# Activation energy of a dissociation in the low-pressure limit

## Statement

A molecule A, dilute in a bath gas M at temperature $T$, can dissociate once its vibrational energy exceeds a threshold $E_0$, the bond energy. Let the molecule consist of $s$ classical harmonic oscillators, let its collisions be strong, and let the collision rate coefficient $Z$ be proportional to $T^{1/2}$. In the low-pressure limit the rate law is $-d[\mathrm A]/dt=k_0[\mathrm M][\mathrm A]$. With $x=E_0/k_BT$, the rate coefficient is

$$k_0=Z\,\frac{x^{s-1}e^{-x}}{(s-1)!}\,S(x),\qquad S(x)=\sum_{j=0}^{s-1}\frac{(s-1)!}{(s-1-j)!}\,x^{-j}. \tag{1}$$

Its activation energy is

$$E_a=E_0-\left(s-\tfrac32\right)k_BT+\delta\,k_BT,\qquad 0\le\delta\le\frac{s-1}{x-s+1}, \tag{2}$$

where the upper bound on the remainder $\delta$ holds for $x>s-1$. At fixed $s$ the remainder vanishes as $x\to\infty$, so that for $E_0\gg k_BT$, to leading order,

$$E_a=E_0-\left(s-\tfrac32\right)k_BT. \tag{3}$$

The side of the bond energy on which $E_a$ lies depends on $s$:

- For $s\ge2$, the activation energy is **below** the bond energy whenever $E_0>k_BT$.
- For $s=1$, the case of a diatomic molecule, $\delta=0$ and $E_a=E_0+\tfrac12k_BT$. The activation energy is **above** the bond energy at every temperature.

## Premises and conventions

Square brackets denote number densities, energies are per molecule, and $k_B$ is the Boltzmann constant.

1. **Molecule.** The internal energy $E$ is that of $s$ classical harmonic oscillators, with $s$ a positive integer. It is counted from the potential minimum. The harmonic density of states is used both below and above the threshold. Rotation contributes nothing to $E$.
2. **Reaction.** A molecule of energy $E$ dissociates with a specific rate $k(E)$, which is zero for $E\le E_0$ and positive for $E>E_0$. Neither $k(E)$ nor $E_0$ depends on temperature or pressure. The bond breaks with no barrier beyond the dissociation limit, so $E_0$ is the depth of the well; this is the meaning of "bond energy" here. The fragments do not recombine.
3. **Bath.** M is an ideal gas at a fixed, uniform temperature. A is so dilute that its collisions are those with M. The relative motion of A and M has the Maxwell distribution at $T$.
4. **Collisions.** A and M collide as hard spheres with a contact distance $d$ that is independent of $E$ and $T$. Each molecule of A undergoes collisions at the frequency $\omega=Z[\mathrm M]$.
5. **Strong collisions.** After a collision the internal energy is distributed according to the thermal distribution $f(E)$ at the bath temperature, whatever its value before the collision.

The first-order rate coefficient $\lambda$ is defined as the decay constant of a population whose energy distribution keeps its shape in time. The low-pressure coefficient and its activation energy are defined by

$$k_0=\lim_{[\mathrm M]\to0}\frac{\lambda}{[\mathrm M]},\qquad E_a=k_BT^2\,\frac{d\ln k_0}{dT}. \tag{4}$$

Thus $-E_a/k_B$ is the local slope of $\ln k_0$ against $1/T$, with $k_0$ referred to the number density of the bath.

## Proof

### Step 1. The thermal distribution of the energy

An oscillator of frequency $\nu_i$ and energy $E_i$ encloses an area $E_i/\nu_i$ in its phase plane. With one state per area $h$, it has the constant density of states $1/h\nu_i$. The states of $s$ oscillators with total energy below $E$ fill the region $E_i\ge0$, $\sum_iE_i\le E$, a simplex of volume $E^s/s!$. Their number is therefore $E^s/(s!\prod_ih\nu_i)$, and differentiation gives the density of states

$$\rho(E)=\frac{E^{s-1}}{(s-1)!\,\prod_i h\nu_i}.$$

The thermal distribution is proportional to $\rho(E)e^{-E/k_BT}$. Since $\int_0^\infty E^{s-1}e^{-E/k_BT}dE=(s-1)!\,(k_BT)^s$, its normalised form is

$$f(E)=\frac{E^{s-1}e^{-E/k_BT}}{(s-1)!\,(k_BT)^s}. \tag{5}$$

The frequencies have cancelled. The same integral with one more power of $E$ gives the mean thermal energy, $s\,k_BT$. The thermal fraction above the threshold is denoted by

$$Q=\int_{E_0}^\infty f(E)\,dE.$$

### Step 2. The collision rate coefficient

Let $\mu=m_Am_M/(m_A+m_M)$ be the reduced mass and $\varepsilon$ the kinetic energy of the relative motion. By premise 3, $\varepsilon$ has the distribution $2\pi^{-1/2}(k_BT)^{-3/2}\varepsilon^{1/2}e^{-\varepsilon/k_BT}$, with mean $\tfrac32k_BT$. A pair with relative speed $(2\varepsilon/\mu)^{1/2}$ sweeps out the volume $\pi d^2(2\varepsilon/\mu)^{1/2}$ per unit time. The average over the distribution is

$$Z=\pi d^2\left(\frac{8}{\pi\mu}\right)^{1/2}(k_BT)^{-3/2}\int_0^\infty\varepsilon\,e^{-\varepsilon/k_BT}d\varepsilon=\pi d^2\left(\frac{8k_BT}{\pi\mu}\right)^{1/2}. \tag{6}$$

Hence $Z\propto T^{1/2}$, and

$$k_BT^2\,\frac{d\ln Z}{dT}=\tfrac12k_BT. \tag{7}$$

### Step 3. The low-pressure limit

Let $n(E,t)\,dE$ be the number density of molecules with energy between $E$ and $E+dE$, so that $[\mathrm A]=\int_0^\infty n\,dE$. Collisions remove molecules from this interval at the rate $\omega n\,dE$, and dissociation removes them at the rate $k(E)\,n\,dE$. By premise 5, the fraction $f(E)\,dE$ of all colliding molecules arrives in the interval. The balance is

$$\frac{\partial n}{\partial t}=\omega f(E)\,[\mathrm A]-\bigl[\omega+k(E)\bigr]n. \tag{8}$$

A population of constant shape has $n=g(E)[\mathrm A]$, with $\int_0^\infty g\,dE=1$ and $[\mathrm A]\propto e^{-\lambda t}$. Substitution into (8) gives

$$g(E)=\frac{\omega f(E)}{\omega+k(E)-\lambda}.$$

Below the threshold $k(E)=0$, so a positive $g$ requires $\lambda<\omega$. In that range the integral of $g$ increases continuously with $\lambda$. It is less than 1 at $\lambda=0$, because $k(E)>0$ above the threshold. It diverges as $\lambda\to\omega$, because the part below the threshold equals $\omega(1-Q)/(\omega-\lambda)$. The normalisation therefore fixes a single value of $\lambda$, with $0<\lambda<\omega$.

When (8) is integrated over all energies, the collisional gain and loss cancel and leave $\lambda=\int_0^\infty k\,g\,dE$. This is

$$\frac{\lambda}{\omega}=\int_{E_0}^\infty f(E)\,\frac{k(E)}{k(E)+\omega-\lambda}\,dE.$$

Because $0<\lambda<\omega$, the fraction in the integrand lies between $k/(k+\omega)$ and 1. It follows that

$$0\le Q-\frac{\lambda}{\omega}\le\int_{E_0}^\infty f(E)\,\frac{\omega}{k(E)+\omega}\,dE. \tag{9}$$

The last integrand is bounded by the integrable function $f$ and tends to zero at each $E>E_0$ as $\omega\to0$. By the dominated convergence theorem the integral vanishes in this limit. Thus $\lambda/\omega\to Q$, and with $\omega=Z[\mathrm M]$ the definition (4) gives

$$k_0=ZQ. \tag{10}$$

The specific rate $k(E)$ has dropped out. In the limit, a molecule that a collision leaves above the threshold dissociates before the next collision, and the rate of reaction equals the rate of activation.

### Step 4. The fraction above the threshold

Write $E=E_0+u\,k_BT$, so that $u$ is the excess energy in units of $k_BT$. Then $E/k_BT=x+u$, and (5) gives

$$Q=\frac{1}{(s-1)!}\int_0^\infty(x+u)^{s-1}e^{-x-u}du=\frac{x^{s-1}e^{-x}}{(s-1)!}\,S(x), \tag{11}$$

where

$$S(x)=\int_0^\infty\left(1+\frac ux\right)^{s-1}e^{-u}du. \tag{12}$$

Expand the bracket by the binomial theorem and use $\int_0^\infty u^je^{-u}du=j!$. The term of order $j$ becomes $\binom{s-1}{j}\,j!\,x^{-j}$, which is the term of the sum in (1). Equations (10) and (11) thus prove (1).

### Step 5. The temperature derivative

In the variable $y=E/k_BT$, the fraction above the threshold is

$$Q=\frac{1}{(s-1)!}\int_x^\infty y^{s-1}e^{-y}dy,$$

and the temperature enters through the lower limit. Differentiation with respect to that limit, followed by division by (11), gives

$$\frac{dQ}{dx}=-\frac{x^{s-1}e^{-x}}{(s-1)!},\qquad\frac{d\ln Q}{dx}=-\frac1{S(x)}.$$

Since $E_0$ is constant, $dx/dT=-x/T$. The chain rule yields $k_BT^2\,d\ln Q/dT=k_BT\,x/S=E_0/S$. By (10), $\ln k_0=\ln Z+\ln Q$, and adding (7) gives

$$E_a=\frac{E_0}{S(x)}+\tfrac12k_BT. \tag{13}$$

This holds for every $x>0$ and every positive integer $s$.

### Step 6. The leading terms and the remainder

Let $\langle\cdots\rangle$ denote the average over $u\ge0$ with the weight $(1+u/x)^{s-1}e^{-u}/S$. By (12) this weight is normalised. It is the thermal distribution restricted to energies above the threshold, and so it describes the molecules that a collision has just activated.

The function $(1+u/x)^se^{-u}$ equals 1 at $u=0$ and vanishes at infinity. Integrating its derivative over $u$ gives

$$-1=\frac sx\,S-\left(1+\frac{\langle u\rangle}{x}\right)S,$$

and multiplication by $-x/S$ turns this into

$$\frac xS=x-s+\langle u\rangle. \tag{14}$$

Define $\delta=\langle u\rangle-1$. Inserting (14) into (13), with $E_0=x\,k_BT$, gives

$$E_a=\left(x-s+1+\delta+\tfrac12\right)k_BT=E_0-\left(s-\tfrac32\right)k_BT+\delta\,k_BT,$$

which is the equality in (2).

To bound $\delta$, take the function $u(1+u/x)^{s-1}e^{-u}$, which vanishes at both ends of the range. The integral of its derivative is zero. After division by $S$ this reads

$$0=1+(s-1)\left\langle\frac{u}{x+u}\right\rangle-\langle u\rangle,\qquad\text{so that}\qquad\delta=(s-1)\left\langle\frac{u}{x+u}\right\rangle.$$

Hence $\delta\ge0$, with $\delta=0$ for $s=1$. Since $u/(x+u)\le u/x$,

$$\delta\le\frac{(s-1)\langle u\rangle}{x}=\frac{(s-1)(1+\delta)}{x}.$$

Collecting the terms in $\delta$ gives $(x-s+1)\,\delta\le s-1$. For $x>s-1$ this is the upper bound in (2). At fixed $s$ the bound falls as $1/x$ for large $x$, so the term omitted from (3) is at most of order $(k_BT)^2/E_0$. This proves (3).

### Step 7. The sign of the difference from the bond energy

Subtracting $E_0$ from (13) gives

$$E_a-E_0=\left[\frac12-x\left(1-\frac1S\right)\right]k_BT. \tag{15}$$

For $s=1$ the sum in (1) has a single term, $S=1$, and the difference is $+\tfrac12k_BT$.

For $s\ge2$ all terms of the sum are positive, and the first two give $S\ge1+(s-1)/x\ge1+1/x$. Therefore

$$x\left(1-\frac1S\right)\ge\frac{x}{x+1}.$$

The right side exceeds $\tfrac12$ when $x>1$. The bracket in (15) is then negative and $E_a<E_0$, which completes the proof of the statement.

The difference $(E_a-E_0)/k_BT$ from (15) is plotted against $x$ for one to four oscillators. It stays at $+\tfrac12$ for $s=1$, whereas the curve for $s=2$ crosses zero at $x=1$ and those for $s=3$ and $s=4$ cross at smaller $x$. At large $x$ the curves level off towards the values $-(s-\tfrac32)$ given by (3), so that each added oscillator lowers $E_a$ by $k_BT$ in that limit.

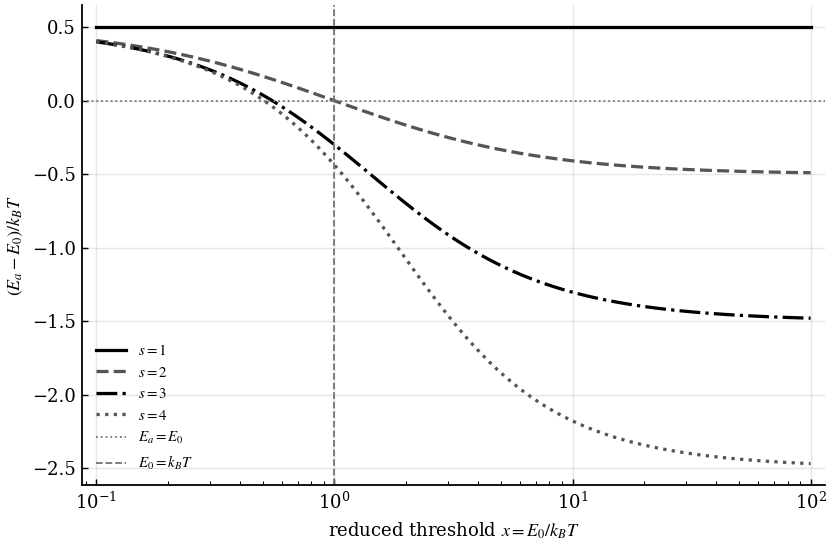

## Consequences

**Origin of the coefficient.** The mean energy of the freshly activated molecules is $E_0+\langle u\rangle k_BT=E_0+(1+\delta)k_BT$. Collisions sample the relative kinetic energy with the weight $\varepsilon\,e^{-\varepsilon/k_BT}$ that appears in (6), whose mean is $2k_BT$. Equation (2) can therefore be arranged as

$$E_a=\bigl[E_0+(1+\delta)k_BT-s\,k_BT\bigr]+\bigl[2k_BT-\tfrac32k_BT\bigr].$$

The first bracket is the mean internal energy of the activated molecules less the thermal mean. The second is the mean relative kinetic energy of colliding pairs less that of all pairs. In the limit $x\to\infty$ at any fixed $s$, the activated molecules lie on average $k_BT$ above the threshold, while the thermal mean rises by $k_BT$ with each oscillator. For one oscillator these two amounts cancel and the collisional term $\tfrac12k_BT$ remains. In the same limit, going from $s$ to $s+1$ oscillators lowers $E_a$ by $k_BT$.

**Heating at constant pressure.** In the low-pressure limit $\lambda=k_0[\mathrm M]$, so $E_a$ also describes the temperature dependence of $\lambda$ at constant bath density. At constant pressure $p$, the ideal-gas law $[\mathrm M]=p/k_BT$ adds a term $-\ln T$ to $\ln\lambda$. The activation energy of $\lambda$ is then

$$E_{a,p}=k_BT^2\left(\frac{\partial\ln\lambda}{\partial T}\right)_p=E_a-k_BT. \tag{16}$$

For $s=1$ this equals $E_0-\tfrac12k_BT$. It lies below the bond energy because the bath expands on heating.

## Numerical illustration: F₂ in Ar

Consider F₂ dilute in argon at $T$ = 1400 K and $p$ = 100 kPa, with masses of 38 amu for F₂ and 40 amu for Ar. A diatomic molecule has one vibration, so $s=1$. The model has three assumed parameters: a bond energy $E_0$ = 1.6 eV, a contact distance $d$ = 0.35 nm, and a constant specific rate $k(E)=k_d$ = 1 × 10¹³ s⁻¹ above the threshold. The results below are those of this model.

For $s=1$, equation (1) reduces to $k_0=Ze^{-x}$, with $Z$ from (6).

| Quantity | Value |
|---|---|
| Thermal energy $k_BT$ | 0.1206 eV |
| Reduced threshold $x$ | 13.26 |
| Reduced mass $\mu$ | 19.5 amu |
| Collision rate coefficient $Z$ | 4.75 × 10⁻¹⁰ cm³ s⁻¹ |
| Fraction above the threshold $Q=e^{-x}$ | 1.74 × 10⁻⁶ |
| Low-pressure coefficient $k_0$ | 8.25 × 10⁻¹⁶ cm³ s⁻¹ |
| Bath density $[\mathrm M]$ | 5.17 × 10¹⁸ cm⁻³ |
| Collision frequency $\omega$ | 2.46 × 10⁹ s⁻¹ |
| First-order coefficient $k_0[\mathrm M]$ | 4270 s⁻¹ |

With a constant specific rate, (9) bounds the relative shortfall of $\lambda$ from $k_0[\mathrm M]$ by $\omega/(\omega+k_d)$ = 2.45 × 10⁻⁴. The model is in its low-pressure limit to within this fraction.

Since $\delta=0$, equation (3) holds without remainder and gives $E_a=E_0+\tfrac12k_BT$ = 1.660 eV. This exceeds the bond energy by 60.3 meV, or 3.8 percent. On heating at constant pressure, (16) gives $E_{a,p}$ = 1.540 eV, below the bond energy by the same amount.

At the same $E_0$ and $T$, a second oscillator would make $S=1+1/x$ and bring $E_a$ down to 1.548 eV by (13), below the bond energy. With its single oscillator, the model F₂ molecule has a low-pressure activation energy of 1.660 eV, half of $k_BT$ above its bond energy of 1.6 eV.